## Cusp-limited convergence and the optimal graded finite-element mesh

### Premises

Lengths are in bohr and energies in hartree. The system is the nonrelativistic hydrogen atom with a fixed point nucleus at the origin:

$$H=-\tfrac12\nabla^2-\frac1r,\qquad \psi=\frac{e^{-r}}{\sqrt\pi},\qquad E_0=-\tfrac12 .$$

The next level is $E_1=-\tfrac18$. Functions are real, with norms $\|v\|^2=\int v^2\,d^3r$ and $\|v\|_1^2=\|v\|^2+\|\nabla v\|^2$.

A polyhedron $\Omega$ containing a large ball $r\le R$ is divided into $N$ tetrahedra that meet face to face. The size $h_K$ of an element $K$ is the cube root of its volume, and all sizes lie below a fixed length. The meshes are shape-regular: the ratio of diameter to inscribed radius has a bound common to all their elements. The nucleus may lie anywhere in the mesh.

Trial functions are continuous, are polynomials of total degree at most $p\ge1$ on each element, and vanish on the boundary of $\Omega$ and outside it. Matrix elements carry no quadrature error. The computed energy is the minimum of the Rayleigh quotient over the trial functions, and $\Delta E\ge0$ is its excess over $E_0$. The letters $C$ and $C'$ denote positive constants that may change from line to line. They may depend on $p$ and on the fixed bounds assumed for the meshes, but not on the refinement or on $R$.

### 1. On "the energy error is the square of the wavefunction error"

This step needs two inequalities: an upper one to prove a rate, and a lower one to prove that a rate cannot be beaten.

For the upper one, take any trial function $v$ and put $\eta=v-\psi$. Since $(H-E_0)\psi=0$, the terms containing $\psi$ drop out of the quadratic form:

$$\langle v|H-E_0|v\rangle=\langle\eta|H-E_0|\eta\rangle=\tfrac12\|\nabla\eta\|^2-\int\frac{\eta^2}{r}\,d^3r+\tfrac12\|\eta\|^2\le\tfrac12\|\eta\|_1^2 .$$

If $\|\eta\|\le\tfrac12$, then $\|v\|\ge\tfrac12$. Division by $\|v\|^2$ and the variational principle give

$$\Delta E\le2\,\|v-\psi\|_1^2 .\tag{1}$$

For the lower one, write the normalised computed ground state as $\sigma\psi+w$, with $w$ orthogonal to $\psi$. Then $\Delta E=\langle w|H-E_0|w\rangle$, and the gap $E_1-E_0=\tfrac38$ gives

$$\|w\|^2\le\tfrac83\Delta E,\qquad \sigma^2=1-\|w\|^2\ge1-\tfrac83\Delta E .$$

Half of the kinetic energy suffices to control the Coulomb term. The operator $-\tfrac14\nabla^2-1/r$ describes a hydrogen-like particle of mass 2, whose lowest eigenvalue is $-1$. Hence $\Delta E\ge\tfrac14\|\nabla w\|^2-\tfrac12\|w\|^2$, and

$$\|\nabla w\|^2\le4\Delta E+2\|w\|^2\le\tfrac{28}{3}\Delta E .$$

Let $\mu$ be the smallest value of $\|\nabla(v-\psi)\|^2$ over all trial functions. For $\sigma\ne0$ the function $\psi+w/\sigma$ is a trial function, so $\|\nabla w\|^2\ge\sigma^2\mu$; for $\sigma=0$ this inequality is trivial. Therefore $\tfrac{28}{3}\Delta E\ge\mu\,(1-\tfrac83\Delta E)$, or

$$\Delta E\ge\frac{3\mu}{28+8\mu}.\tag{2}$$

The right side increases with $\mu$, so any lower bound on $\mu$ may be inserted. By (1) and (2), the eigenvalue problem has become a question of how well piecewise polynomials approximate $\psi$ and its gradient.

### 2. On where the singularity of $e^{-r}$ is found

Every radial derivative of $e^{-r}$ is bounded. The elements, however, carry polynomials in $x,y,z$, so the relevant quantity is the rotation-invariant norm of the full tensor of Cartesian derivatives,

$$|D^nf|^2=\sum_{i_1,\dots,i_n}\left(\partial_{i_1}\cdots\partial_{i_n}f\right)^2 .$$

For a radial function it can be evaluated on the positive $z$ axis. Regard $f$ as a function of $r^2/2$; differentiation with respect to that variable is $\delta=r^{-1}d/dr$. Leaving the axis at fixed $z$ increases $r^2/2$ by $(x^2+y^2)/2$, so Taylor's theorem gives

$$f=\sum_k\frac1{k!}\left(\frac{x^2+y^2}{2}\right)^k(\delta^kf)(z).$$

Derivatives of odd order in $x$ or in $y$ vanish on the axis. With $k=i+j$, the others are

$$\partial_x^{2i}\partial_y^{2j}\partial_z^{n-2k}f=\frac{(2i)!\,(2j)!}{2^k\,i!\,j!}\,\frac{d^{\,n-2k}}{dr^{n-2k}}\,\delta^kf .$$

Each occurs $n!/[(2i)!\,(2j)!\,(n-2k)!]$ times in the tensor. Multiplicity times squared prefactor is $\frac{n!}{(n-2k)!}\,4^{-k}\binom{2i}{i}\binom{2j}{j}$. The products of binomial coefficients sum to $4^k$ over $i+j=k$, as follows from squaring the series $(1-4t)^{-1/2}=\sum_i\binom{2i}{i}t^i$. Thus

$$|D^nf|^2=\sum_{0\le k\le n/2}\frac{n!}{(n-2k)!}\left(\frac{d^{\,n-2k}}{dr^{n-2k}}\,\delta^kf\right)^2 .\tag{3}$$

Now take $f=e^{-r}$ and $n=p+1$. The term $k=0$ is $e^{-2r}$. The other terms start from $\delta e^{-r}=-e^{-r}/r$. Each further $\delta$ raises the highest power of $1/r$ by two, and each $d/dr$ raises it by one. Both operations reverse the sign of all coefficients together, so nothing cancels, and the highest power is $1+2(k-1)+(n-2k)=p$. Writing $g_p=|D^{p+1}\psi|$, we obtain

$$g_p^2=\frac{e^{-2r}P_p(r)}{\pi\,r^{2p}},\tag{4}$$

where $P_p$ is a polynomial of degree $2p$ with nonnegative coefficients, leading coefficient 1 and $P_p(0)>0$. In particular,

$$P_1=r^2+2,\qquad P_2=r^4+6(r+1)^2,$$

$$P_4=r^8+20\,(r^3+3r^2+6r+6)^2+120\,(r^2+3r+3)^2 .$$

So $g_p\propto r^{-p}$ near the nucleus. The divergence comes from the terms with $k\ge1$, which contain derivatives transverse to the radius.

### 3. On applying the interpolation estimate next to the nucleus

Let $\mathcal I$ denote Lagrange interpolation of degree $p$. The Bramble–Hilbert estimate states that, on a shape-regular tetrahedron of bounded size and for $1\le\ell\le p$,

$$\|f-\mathcal If\|_{1,K}^2\le C\,h_K^{2\ell}\int_K|D^{\ell+1}f|^2\,d^3r ,\tag{5}$$

provided that $f$ has square-integrable derivatives up to order $\ell+1$ on $K$. By (4), the integral of $g_\ell^2$ near the origin behaves as $4P_\ell(0)\int r^{2-2\ell}\,dr$. It converges for $\ell=1$ and diverges for $\ell\ge2$. At the nucleus, therefore, (5) is available with $\ell=1$ and with no higher order, whatever the degree of the element. The mesh must be treated in three parts.

**Core.** Let the elements near the nucleus have sizes within fixed factors of $r_c$, and call those that meet the ball $r\le r_c$ the core. They lie within a radius $b\le Cr_c$. Since $(r^2+2)e^{-2r}\le2$, the integral of $g_1^2$ over that radius is at most $8b$. With $\ell=1$, the core contributes at most $Cr_c^3$.

**Boundary.** A trial function must vanish on the boundary of $\Omega$. We therefore interpolate $\chi\psi$, where $\chi(r)$ is a smooth step of fixed shape that falls from 1 at $R-1$ to 0 at $R$. On the elements that reach beyond $R-1$, the derivatives of $\psi$ and $\chi\psi$ up to order $p+1$ are bounded by $Ce^{-r}$. These elements and the exterior of $\Omega$ contribute at most $CR^2e^{-2R}$.

**Remainder.** On all other elements $\chi=1$, and (5) holds with $\ell=p$.

Suppose that the element sizes lie within fixed factors of a function $h(\mathbf r)$. Adding the three parts and using (1) with $v=\mathcal I(\chi\psi)$ gives, once the bracket is small,

$$\Delta E\le C\left[r_c^3+\int_{r_c<r<R}h^{2p}g_p^2\,d^3r+R^2e^{-2R}\right].\tag{6}$$

### 4. On the exponent 3 for uniform meshes

On a uniform mesh $h$ is constant and $r_c=h$. With $r=h\rho$, the integral in (6) becomes

$$U_p(h)=4h^3\int_1^{R/h}P_p(h\rho)\,e^{-2h\rho}\,\rho^{2-2p}\,d\rho .\tag{7}$$

The factor $h^{2p}$ has cancelled against the $r^{-2p}$ of the singularity, leaving the volume $h^3$. The function $P_p(r)e^{-2r}$ is bounded, and for $p\ge2$ the power $\rho^{2-2p}$ is integrable at infinity. Dominated convergence then gives

$$\lim_{h\to0}\frac{U_p(h)}{h^3}=\frac{4P_p(0)}{2p-3}\qquad(p\ge2).$$

Let $R$ grow in proportion to $\ln(1/h)$, fast enough that $R^2e^{-2R}\le h^3$. All three terms of (6) are then $O(h^3)$.

The restriction to $p\ge2$ is needed. For $p=1$ the integral of $g_1^2$ over all space is finite and equals 5. Then $U_1/h^2\to5$, and (6) gives $\Delta E=O(h^2)$.

### 5. On why a higher degree cannot beat $h^3$

An upper bound leaves open whether some other trial function does better. To exclude this, consider a single element $K$ that contains the nucleus. Scaling by $\mathbf r=h_K\boldsymbol\rho$ maps it to a tetrahedron $\hat K$ of unit volume and preserves the degree of polynomials. On $K$ we have $\nabla\psi=-\pi^{-1/2}[\nabla r+O(h_K)]$. Dropping all other elements from $\mu$ gives

$$\mu\ge\frac{h_K^3}{\pi}\left[d(\hat K)+O(h_K)\right],\qquad d(\hat K)=\min_Q\int_{\hat K}|\nabla_\rho(\rho-Q)|^2\,d^3\rho ,$$

where $Q$ runs over polynomials of degree at most $p$.

The number $d$ is positive. If it vanished, $\rho$ would equal a polynomial on an open set, and the square of that polynomial would equal $\rho_x^2+\rho_y^2+\rho_z^2$ identically. The polynomial would then be linear and would vanish on a plane, whereas the sum of squares vanishes at a single point. The shape-regular tetrahedra of unit volume that contain the origin form a compact family, on which $d$ is continuous. Hence $d$ has a positive lower bound over the family.

With (2) and comment 4, uniform meshes obey

$$C'h^3\le\Delta E\le Ch^3\qquad(p\ge2,\ h\to0).\tag{8}$$

Because $\Omega$ contains a ball of fixed radius, $N\ge C'h^{-3}$. The error on uniform meshes therefore cannot fall faster than $1/N$ at any fixed degree.

The lower bound becomes explicit if $K$ contains a ball of radius $a$ centred on the nucleus. On that ball the best polynomial gradient is unique and the problem is rotation-invariant. The best gradient is therefore radial, with a magnitude given by an odd polynomial of degree at most $p-1$. Thus

$$\mu\ge\mu_p(a)=4a^3\min_{c_j}\int_0^1\Big(e^{-a\rho}-\sum_{1\le j\le p/2}c_j\rho^{2j-1}\Big)^2\rho^2\,d\rho .\tag{9}$$

As $a\to0$ the exponential tends to 1. Making the residual orthogonal to each retained power gives $1-\tfrac54\rho$ for $p=2$ and $1-\tfrac{35}{16}\rho+\tfrac{21}{16}\rho^3$ for $p=4$. The integrals are $\tfrac1{48}$ and $\tfrac1{192}$, so $\mu_2\to a^3/12$ and $\mu_4\to a^3/48$ to leading order. Going from $p=2$ to $p=4$ divides this leading-order bound by four and leaves its exponent unchanged.

### 6. On what is minimised, and why the result is a minimum

The object of the optimisation is the integral in the bound (6). Treat $h(\mathbf r)$ as a free positive function, with $h^{-3}$ elements per unit volume, and extend the integrals over all space:

$$S[h]=\int h^{2p}g_p^2\,d^3r,\qquad \mathcal N[h]=\int h^{-3}\,d^3r .$$

Comment 8 restores the core and boundary terms. Put $q=2p+3$. With a Lagrange multiplier $\lambda$ for fixed $\mathcal N$, stationarity requires

$$2p\,h^{2p-1}g_p^2-3\lambda h^{-4}=0 .$$

So $h^qg_p^2$ is a constant, which we call $\varepsilon^q$:

$$h=\varepsilon\,g_p^{-2/(2p+3)} .\tag{10}$$

The product $h^qg_p^2$ is the integrand of $S$ times the element volume $h^3$. Equation (10) thus gives every element the same share $\varepsilon^q$ of $S$.

Substitution reduces both functionals to one integral:

$$M_p=\int g_p^{6/q}\,d^3r,\qquad \mathcal N=\frac{M_p}{\varepsilon^3},\qquad S=\varepsilon^{2p}M_p .\tag{11}$$

This integral is finite. Its radial integrand behaves as $r^{2-6p/q}=r^{9/q-1}$ at the origin and decays as $r^2e^{-6r/q}$ at infinity. Eliminating $\varepsilon$ gives

$$S_{\min}=M_p^{(2p+3)/3}\,\mathcal N^{-2p/3}.\tag{12}$$

That the stationary value is the global minimum follows from Hölder's inequality with exponents $q/3$ and $q/(2p)$, whose reciprocals sum to 1. For any positive $h$,

$$M_p=\int\left(h^{2p}g_p^2\right)^{3/q}\left(h^{-3}\right)^{2p/q}d^3r\le S[h]^{3/q}\,\mathcal N[h]^{2p/q}.$$

Raising this to the power $q/3$ shows that $S[h]$ is at least the right side of (12).

### 7. On the grading exponent

Inserting (4) into (10) gives the size function at every radius:

$$h(r)=\varepsilon\left[\frac{\pi\,r^{2p}e^{2r}}{P_p(r)}\right]^{1/q}.\tag{13}$$

Far from the nucleus it grows as $e^{2r/q}$. Near the nucleus it reduces to

$$h\simeq r_0^{3/q}\,r^{2p/(2p+3)},\qquad r_0=\left[\frac{\pi\,\varepsilon^q}{P_p(0)}\right]^{1/3},\tag{14}$$

where $r_0$ is the radius at which this power law gives $h=r$. If successive layers of elements are numbered by $j$, then $dr/dj=h$, which integrates to $r_j=r_0\,(3j/q)^{q/3}$. The layer radii grow as $j^{7/3}$ for $p=2$ and as $j^{11/3}$ for $p=4$.

The rate and the optimal constant are separate matters. Multiplying any size function by a factor $t$ multiplies $S$ by $t^{2p}$ and $\mathcal N$ by $t^{-3}$. Every shape for which both integrals are finite thus yields $S\propto\mathcal N^{-2p/3}$. For $h\propto r^\gamma$ near the nucleus, the radial integrands are $r^{2p\gamma-2p+2}$ and $r^{2-3\gamma}$, so both converge there when

$$1-\frac{3}{2p}<\gamma<1 .$$

The optimal exponent $1-3/(2p+3)$ lies inside this interval, and for $p\ge2$ the uniform value $\gamma=0$ lies outside it. The exponent $\tfrac47$ that is optimal for $p=2$ falls below the threshold $\tfrac58$ for $p=4$. The grading for $p=2$ therefore makes $S$ diverge when used with $p=4$.

### 8. On the two ends, where the size function must be cut off

Equation (14) asks for $h>r$ inside $r_0$, and (13) lets $h$ grow without bound at large $r$. Both ends need a rule before (6) can be used.

**Inner end.** Fill the ball $r\le r_0$ with elements of size comparable to $r_0$, so that $r_c=r_0$. Their number is bounded independently of $\varepsilon$. So is the continuum count that they replace, since (14) gives

$$\int_0^{r_0}\frac{4\pi r^2}{h^3}\,dr\simeq\frac{4\pi q}{9}.$$

The core term of (6) is $r_0^3=\pi\varepsilon^q/P_p(0)$, of the same order as the share of one ordinary element. The cubic law of comment 5 still holds for the element at the nucleus, but its size now shrinks as $\varepsilon^{q/3}$.

**Outer end.** Choose $R$ by $h(R)=1$. Since $P_p(R)\ge R^{2p}$, equation (13) gives $e^{-2R}\le\pi\varepsilon^q$, and $R=\tfrac q2\ln(1/\varepsilon)+O(1)$. The boundary term of (6) is therefore $O(\varepsilon^q\ln^2\varepsilon)$. Closing $\Omega$ with a layer of elements of size comparable to 1 adds $O(R^2)$ elements.

**Between the ends.** The logarithmic derivative of (13) is

$$\frac{h'}{h}=\frac1q\left(\frac{2p}{r}+2-\frac{P_p'}{P_p}\right).$$

The nonnegative coefficients of $P_p$ imply $0\le P_p'/P_p\le2p/r$. Hence $h$ increases with $r$, and $h'\le(2p\,h/r+2h)/q$. For $r_0\le r\le1$ we have $h\le Cr\,(r_0/r)^{3/q}\le Cr$, and for $1\le r\le R$ we have $h\le1\le r$. The slope is thus bounded independently of $\varepsilon$, and the prescribed size changes by a bounded factor over a distance that is a small fixed fraction of $h$.

Take as the last premise a family of shape-regular meshes whose sizes lie within fixed factors of this prescription. By (11) and the counts above, $N\le C\varepsilon^{-3}$. The integral in (6) is at most $\varepsilon^{2p}M_p$. Relative to $\varepsilon^{2p}$, the two end terms are $O(\varepsilon^3)$ and $O(\varepsilon^3\ln^2\varepsilon)$, and both ratios tend to zero. Hence $\Delta E\le C\varepsilon^{2p}$, and since $\varepsilon\le CN^{-1/3}$,

$$\Delta E\le C\,N^{-2p/3}.\tag{15}$$

This is the rate that (5) gives for a smooth function on a uniform mesh in a fixed domain. It holds at fixed $p$, as $N\to\infty$, under the stated premises.

### 9. Numerical illustration: hydrogen with $p=2$ and $p=4$

Take a budget of $\mathcal N=$ 10⁶ elements. Quadrature of (11) with the polynomials $P_2$ and $P_4$ gives $M_p$, and then $\varepsilon=(M_p/\mathcal N)^{1/3}$. Equations (13) and (14) fix the graded meshes. All entries are in atomic units.

| Quantity | $p=2$ | $p=4$ |
|---|---|---|
| Exponent of $h$ at the nucleus | $4/7$ | $8/11$ |
| $P_p(0)$ | 6 | 1800 |
| $M_p$ | 47.6 | 319 |
| $\varepsilon$ | 0.0362 | 0.0683 |
| Core radius $r_0$ | 3.50 × 10⁻⁴ | 6.42 × 10⁻⁶ |
| $h$ at $r=$ 0.01 | 0.00238 | 0.00135 |
| $h$ at $r=1$ | 0.0359 | 0.0390 |
| $h$ at $r=5$ | 0.171 | 0.164 |
| Outer radius $R$ | 11.1 | 14.3 |

Using the $p=4$ size function with degree $p=2$, at the same $\mathcal N$, multiplies $S$ by 1.19 relative to its minimum. The factor exceeds 1, as Hölder's inequality requires, and it is finite, since $\tfrac8{11}$ lies between $\tfrac14$ and 1.

The element size $h(r)$ of (13) is plotted on logarithmic axes for both degrees at the same budget, $\mathcal N=$ 10⁶. Near the nucleus the curves are straight, with the slopes $\tfrac47$ for $p=2$ and $\tfrac8{11}$ for $p=4$, and they meet the line $h=r$ at the core radii $r_0=$ 3.50 × 10⁻⁴ and 6.42 × 10⁻⁶ bohr, inside which the prescription is cut off. Far from the nucleus they turn upward exponentially and reach $h=1$ at the outer radii $R=$ 11.1 and 14.3 bohr.

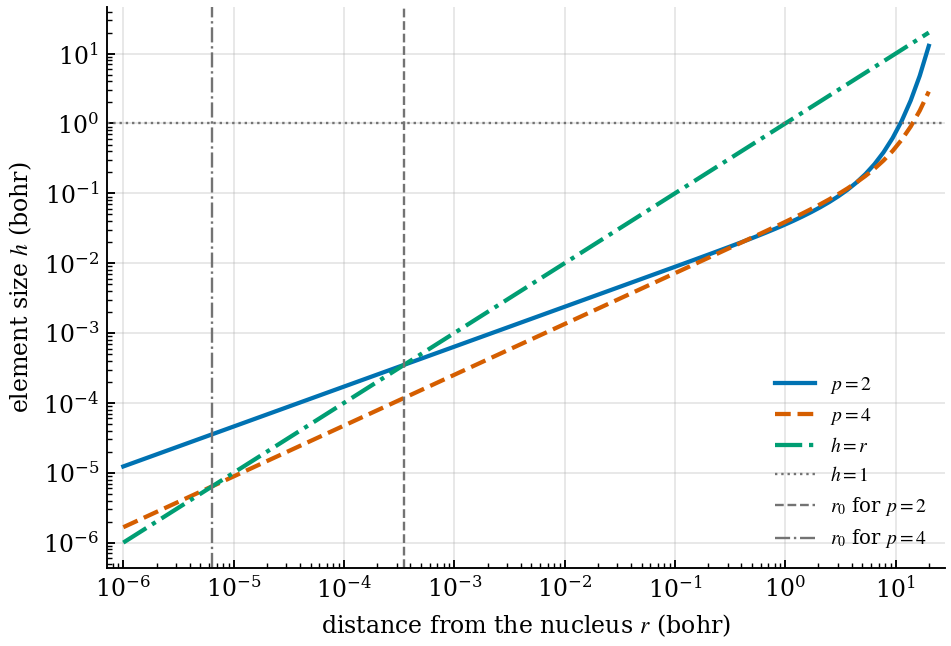

For comparison, spread the same number of elements uniformly over a ball of assumed radius $R=$ 10 bohr. Then $h=(4\pi R^3/3\mathcal N)^{1/3}$ is 0.161 bohr, and with eight times as many elements it is 0.0806 bohr. Assume also that one element contains a ball centred on the nucleus with $a/h=$ 0.25, so that (9) and (2) give a lower bound on the energy error of this model mesh.

| Quantity | $p$ | Budget $\mathcal N$ | Budget $8\mathcal N$ | Ratio |
|---|---|---|---|---|
| Uniform: lower bound on $\Delta E$ (hartree) | 2 | 5.84 × 10⁻⁷ | 7.30 × 10⁻⁸ | 8.00 |
| Uniform: lower bound on $\Delta E$ (hartree) | 4 | 1.46 × 10⁻⁷ | 1.83 × 10⁻⁸ | 8.00 |
| Uniform: $U_p$ from (7) | 2 | 0.0794 | 0.0112 | 7.11 |
| Uniform: $U_p$ from (7) | 4 | 5.98 | 0.752 | 7.95 |
| Graded: $S_{\min}$ from (12) | 2 | 8.20 × 10⁻⁵ | 5.13 × 10⁻⁶ | 16 |
| Graded: $S_{\min}$ from (12) | 4 | 1.52 × 10⁻⁷ | 5.93 × 10⁻¹⁰ | 256 |

The entries $U_p$ and $S_{\min}$ are the integral of (6) without its $p$-dependent constant, so they are not energies and their values do not rank the two degrees. That constant cancels in the last column. On the uniform mesh, eight times as many elements divide both the lower bound and the integral by a factor that tends to 8 for either degree. On the graded mesh they divide the integral by $2^{2p}$, which is 16 for $p=2$ and 256 for $p=4$.